\section*{Charging of near-interface traps in a 6H-SiC capacitor: response to six changes}

I consider an n-type 6H-SiC MOS capacitor held at room temperature under positive gate stress from $t=0$. Accumulated electrons tunnel into oxide traps and move the threshold voltage. How does the drift between times $t_1$ and $t_2$ respond when I change one condition?

\subsection*{Model}

The oxide has thickness $d$ and capacitance per area $C_{ox}=\varepsilon_{ox}/d$. Depth $x$ runs from the SiC interface, and $q>0$ is the elementary charge. The traps have uniform volume density $N_t$, start empty and neutral, and keep a captured electron through stress and readout. I assume a constant electron supply and a fixed rectangular barrier of height $\Phi$, with tunnelling mass $m$. The capture time $\tau$ and the occupancy $f$, which obeys $\partial f/\partial t=(1-f)/\tau$, are
\begin{equation}
\tau(x)=T_0e^{2\kappa x},\qquad \kappa=\frac{\sqrt{2\Phi m}}{\hbar},\qquad f=1-e^{-t/\tau(x)}.
\end{equation}
Threshold is the gate voltage at a fixed surface potential. A trapped electron is then compensated on the gate, a distance $d-x$ away, so the shift is positive:
\begin{equation}\label{eq:V}
V(t)=\frac{q}{C_{ox}}\int_0^d N_t\,f(x,t)\left(1-\frac{x}{d}\right)dx .
\end{equation}

I first replace $f$ by a step at the front $x_f(t)=\ln(t/T_0)/(2\kappa)$, where $\tau=t$. Between $t_1$ and $t_2$ it sweeps a slab of width $L/(2\kappa)$, with $L=\ln(t_2/t_1)$. For $t_1\gg T_0$ and $x_f(t_2)\ll d$, the drift $\Delta V=V(t_2)-V(t_1)$ becomes
\begin{equation}\label{eq:log}
\Delta V_0=\frac{qN_t}{2\kappa C_{ox}}\ln\frac{t_2}{t_1}.
\end{equation}

I assume $d=$ 50 nm, $\varepsilon_{ox}/\varepsilon_0=$ 4, $N_t=$ 10¹⁸ cm$^{-3}$, $\Phi=$ 3 eV, $m/m_e=$ 0.5 and $T_0=$ 1 ns, so all results belong to this model capacitor. From $t_1=$ 1 s to $t_2=$ 1000 s the front moves from 1.65 nm to 2.20 nm, and $\Delta V_0=$ 124.5 mV.

\subsection*{Predictions by reasoning}

\begin{enumerate}
\item[(a)] I model nitridation as halving $N_t$ throughout. The same slab holds half the charge, so the drift halves.
\item[(b)] I model nitridation instead as removing all traps within an assumed depth $w=$ 1 nm. The front passed $w$ before $t_1$, so the drift stays the same, while the early shift $V(t_1)$ falls.
\item[(c)] I double $d$, keeping $T_0$ and $\kappa$. The same charge acts on half the capacitance, so the drift doubles.
\item[(d)] I prolong the stress to $t_2^2/t_1=$ 1.00 × 10⁶ s. This doubles $L$, the slab width and the drift.
\item[(e)] I halve $\Phi$ at fixed $T_0$. The decay length $1/(2\kappa)$ grows by $\sqrt2$, and so does the drift.
\item[(f)] I raise the electron supply tenfold, taking $1/T_0$ proportional to it. Both fronts move deeper by $\ln 10/(2\kappa)$. The slab keeps its width, so the drift stays the same, while $V(t_1)$ rises.
\end{enumerate}

The weight $1-x/d$ refines these predictions. In (d), (e) and (f) the slab lies deeper and has less leverage on the threshold, so the ratio of new to old drift should fall below the value from \eqref{eq:log}. In (c) the relative depth shrinks, so the drift should more than double.

\subsection*{Calculation}

I now keep the smooth occupancy and the weight. With $s=e^{-2\kappa x}$ and $a_i=t_i/T_0$, equation \eqref{eq:V} gives
\begin{equation}
\Delta V=\frac{qN_t}{2\kappa C_{ox}}\int_{e^{-2\kappa d}}^{1}\left(e^{-a_1s}-e^{-a_2s}\right)\left(1+\frac{\ln s}{2\kappa d}\right)\frac{ds}{s}.
\end{equation}
For $t_1\gg T_0$ and $t_2\ll\tau(d)$, the difference of exponentials cuts off the integrand at both ends, and I extend the limits to $0$ and $\infty$. The two integrals I need are the value and the slope at $p=0$ of
\begin{equation}
\begin{aligned}
\int_0^\infty\left(e^{-a_1s}-e^{-a_2s}\right)s^{p-1}ds
&=\Gamma(p)\left(a_1^{-p}-a_2^{-p}\right)\\
&=L-pL\left[\gamma+\tfrac12\ln(a_1a_2)\right]+O(p^2),
\end{aligned}
\end{equation}
where $\gamma$ is Euler's constant. Hence
\begin{equation}\label{eq:full}
\Delta V=\Delta V_0\left(1-\frac{\bar x}{d}\right),\qquad
\bar x=\frac{x_f(t_1)+x_f(t_2)}{2}+\frac{\gamma}{2\kappa}.
\end{equation}
The centroid of the charge captured between $t_1$ and $t_2$ is $\bar x=$ 1.97 nm in the reference case, which lowers the drift by 3.9\,\% from $\Delta V_0$.

I take $\Delta V$ from \eqref{eq:full}, except in (b), where I integrate \eqref{eq:V} numerically from $x=w$. The early shifts also come from numerical integration of \eqref{eq:V}. Ratios compare each drift with the reference.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Predicted ratio & Calculated ratio & $\Delta V$ (mV) & $V(t_1)$ (mV)\\
\hline
reference & 1 & 1 & 119.6 & 377\\
(a) $N_t$ halved & $1/2$ & 0.500 & 59.8 & 189\\
(b) no traps below $w$ & 1 & 1.000 & 119.6 & 153\\
(c) $d$ doubled & 2 & 2.041 & 244.1 & 761\\
(d) $L$ doubled & 2 & 1.989 & 237.8 & 377\\
(e) $\Phi$ halved & $\sqrt2$ & 1.390 & 166.3 & 530\\
(f) supply tenfold & 1 & 0.996 & 119.1 & 417\\
\hline
\end{tabular}
\end{center}

The departures in (c) to (f) have the signs I predicted. The largest is 2.1\,\%, in (c), where the ratio is $(2d-\bar x)/(d-\bar x)$.

In (f) the two responses have opposite signs. The stronger supply raises the early shift by 40 mV, yet lowers the drift by $\Delta V_0\ln 10/(2\kappa d)=$ 0.46 mV.

In (b) the removed traps would have had an empty fraction of at most $e^{-t_1/\tau(w)}$ at $t_1$, with $t_1/\tau(w)=$ 3500. Removing them cuts the early shift by 59\,\% and leaves the drift unchanged to the printed digits, whereas (a) halves both. Reading $V(t_1)$ together with $\Delta V$ therefore distinguishes my two models of nitridation.

The shift in (b) stays near zero until $t$ approaches $\tau(w)=$ 0.28 ms and then runs parallel to the reference, whereas (a) rises with half the slope. The curves show $V(t)$ from \eqref{eq:V} against logarithmic time, with all parameters but the changed one at their reference values, so each drift is the rise between the marks at $t_1$ and $t_2$. The tenfold supply in (f) moves the reference curve one decade earlier, which raises the shift but leaves the slope almost unchanged.

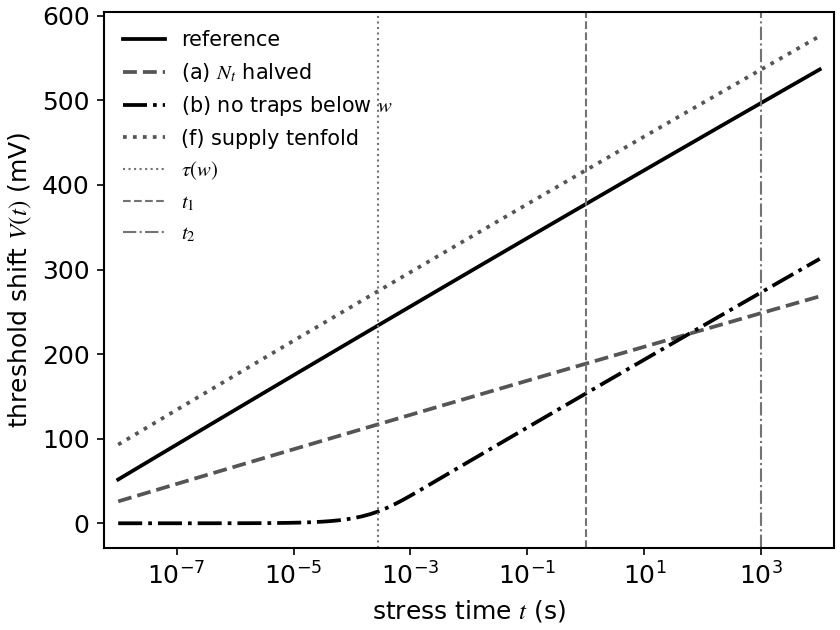

